Dear colleague,

Take a BaTiO3 film that an insulating substrate compresses in its plane, with air above it and no electrodes. On cooling, its paraelectric phase loses stability against stripes of polarisation at a temperature T_s. How do T_s and the stripe period Λ respond if you

(A) double the thickness,
(B) compress the film further,
(C) force the stripes to half their natural period, or
(D) add short-circuited electrodes?

Each change starts from the same reference film.

THE MODEL

Let z be the film normal, l the thickness and x the in-plane direction across the stripes. P is the ferroelectric part of the polarisation along z, and φ is the potential. The in-plane relative permittivity ε_a contains the whole in-plane response; ε_b is the background along z, without P. In SI units and to first order in P,

αP − g ∂²P/∂x² = −∂φ/∂z
ε0 (ε_a ∂²φ/∂x² + ε_b ∂²φ/∂z²) = ∂P/∂z

The film holds no free charge, and the gradient energy along z is left out. I take α = (T − T0)/(ε0 C), where T0 includes the effect of strain, and keep g, ε_a and ε_b independent of temperature.

A stripe P = P0 cos(kx) cos(qz + δ) has the potential φ = φ0 cos(kx) sin(qz + δ), with φ0 = qP0/[ε0(ε_a k² + ε_b q²)]. The first equation then gives the stability limit

α + gk² + q²/[ε0(ε_a k² + ε_b q²)] = 0.

The faces fix q. Outside, φ decays as exp(−k × distance). Continuity of φ and of the normal displacement gives, for a substrate of permittivity ε_s and air above,

ql = π − arctan[ε_s q/(ε_a k)] − arctan[q/(ε_a k)]

for the lowest mode. The field term grows with q, so this mode is the first to become unstable at given k.

Now let ε_s q ≪ ε_a k, q ≪ ε_a k and ε_b q² ≪ ε_a k². Then q = π/l and

α + gk² + π²/(ε0 ε_a k² l²) = 0.

Cooling lowers α, so the first instability belongs to the k that minimises the sum of the last two terms. At that minimum the two are equal:

k_c² = π/[l √(ε0 ε_a g)]
α_c = −2gk_c² = −(2π/l) √(g/(ε0 ε_a))

In terms of what you would read off, with ΔT = T0 − T_s,

Λ = 2π/k_c = 2 √(πl) (ε0 ε_a g)^(1/4)
ΔT = (2πC/l) √(ε0 g/ε_a)

THE REFERENCE FILM

The thickness is l = 20 nm. I assume ε_a = 200, g = 2 × 10⁻¹⁰ V m³/C, C = 1.5 × 10⁵ K, T0 = 700 K and ε_s = 25. For ε_b I assume that the compiled mean high-frequency dielectric constant of tetragonal BaTiO3, 5.75 (Jiangang He 2017), can serve. The temperatures and periods below therefore belong to this model film.

The formulas give ΔT = 140 K, T_s = 560 K and Λ = 12.2 nm. At k_c, the ratio ε_s q/(ε_a k) is 0.038 and ε_b q²/(ε_a k²) is 0.0027. If I keep ε_b and both arctangents and minimise numerically, ΔT becomes 138.3 K, against 140.2 K from the short formula. I use the short formula for A to C.

A. TWICE THE THICKNESS

Reasoning: at fixed k, the field term falls as 1/l². The stripes need less undercooling, so T_s rises. With a weaker field to suppress, they can also widen and save gradient energy. If k stayed at the reference k_c, the gradient half of ΔT would remain and the field half would drop to a quarter, leaving 5/8 of ΔT. The readjustment brings this down to one half.

Calculation: ΔT halves to 70 K. T_s rises by 70 K to 630 K, and Λ grows by the factor √2 to 17.3 nm.

B. MORE COMPRESSION

Suppose the added strain raises T0 by 50 K and lowers ε_a to 150, both assumed, while l and g stay fixed.

Reasoning: the higher T0 pushes T_s up. The lower ε_a pushes it down, because the in-plane response then screens the stripe's field less well. The two effects compete, so the sign needs numbers. The period has no such conflict: a stronger field term favours finer stripes, and T0 does not enter Λ.

Calculation: ΔT scales as ε_a^(−1/2) and grows to 162 K. The net result is T_s = 588 K, a rise of 28 K. Since Λ scales as ε_a^(1/4), the period shrinks to 11.4 nm.

The sign would turn if the same rise δT0 came with a larger drop in ε_a. The break-even value follows from equating the growth of ΔT to δT0:

ε_a(break-even) = ε_a/(1 + δT0/ΔT)²

with ε_a and ΔT of the reference film on the right. Here it is 109. Below that value, more compression would lower T_s, although it raises T0.

C. HALF THE NATURAL PERIOD

Suppose a template admits stripes of wavenumber 2k_c and no others, leaving the film's constants unchanged.

Reasoning: k_c is the wavenumber that needs the least undercooling. Any other choice lowers T_s. Finer stripes do reduce the field term, but they pay more in gradient energy than they gain.

Calculation: for k = s k_c the limit reads

α = −gk_c² (s² + 1/s²).

With s = 2 the bracket is 17/4 instead of 2, so ΔT is multiplied by 17/8 and becomes 298 K. T_s falls by 158 K to 402 K. The bracket is unchanged when s is replaced by 1/s, so twice the natural period would cost the same undercooling in this formula.

The stripe period 2π/k is varied here in the short formula, for the reference film (l = 20 nm, ε_a = 200, T0 = 700 K), for A with l = 40 nm, and for B with ε_a = 150 and T0 = 750 K; g and C are the same throughout. Each curve peaks at the film's natural period, and the height of the peak is T_s: it moves up and to longer periods in A, and up and to slightly shorter ones in B. The vertical line meets the reference curve at the lower T_s of C.

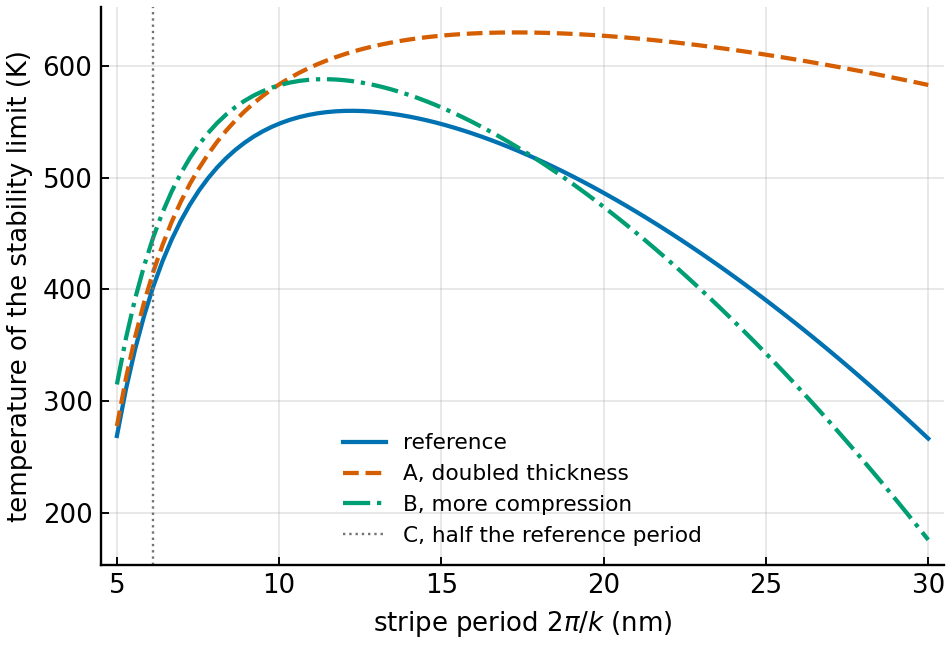

D. SHORT-CIRCUITED ELECTRODES

Put ideal metal on both faces, join the two layers by a wire, and leave the strain unchanged.

Reasoning: the electrodes supply the charge that compensates a uniform P. The stripes lose their purpose, since they existed to weaken the depolarising field. T_s should rise, and the period should disappear.

Calculation: the short formula no longer applies, because the conditions at the faces have changed. Both electrodes now have φ = 0. Multiply the first model equation by P and integrate over the film and one stripe period. Gauss's law turns the field term into

∫ P E_z dV = −ε0 ∫ (ε_a E_x² + ε_b E_z²) dV,

and therefore

α ∫ P² dV = −g ∫ (∂P/∂x)² dV − ε0 ∫ (ε_a E_x² + ε_b E_z²) dV.

The right side is never positive, so no mode becomes unstable while α > 0. Uniform P has neither gradient nor field and reaches its limit at α = 0. Hence T_s = T0 = 700 K, a rise of 140 K, and the instability is uniform instead of striped.

THE FOUR ANSWERS TOGETHER

Reference: T_s = 560 K, Λ = 12.2 nm
A, doubled thickness: T_s = 630 K, Λ = 17.3 nm
B, more compression: T_s = 588 K, Λ = 11.4 nm
C, forced half period: T_s = 402 K, Λ = 6.1 nm
D, shorted electrodes: T_s = 700 K, no stripes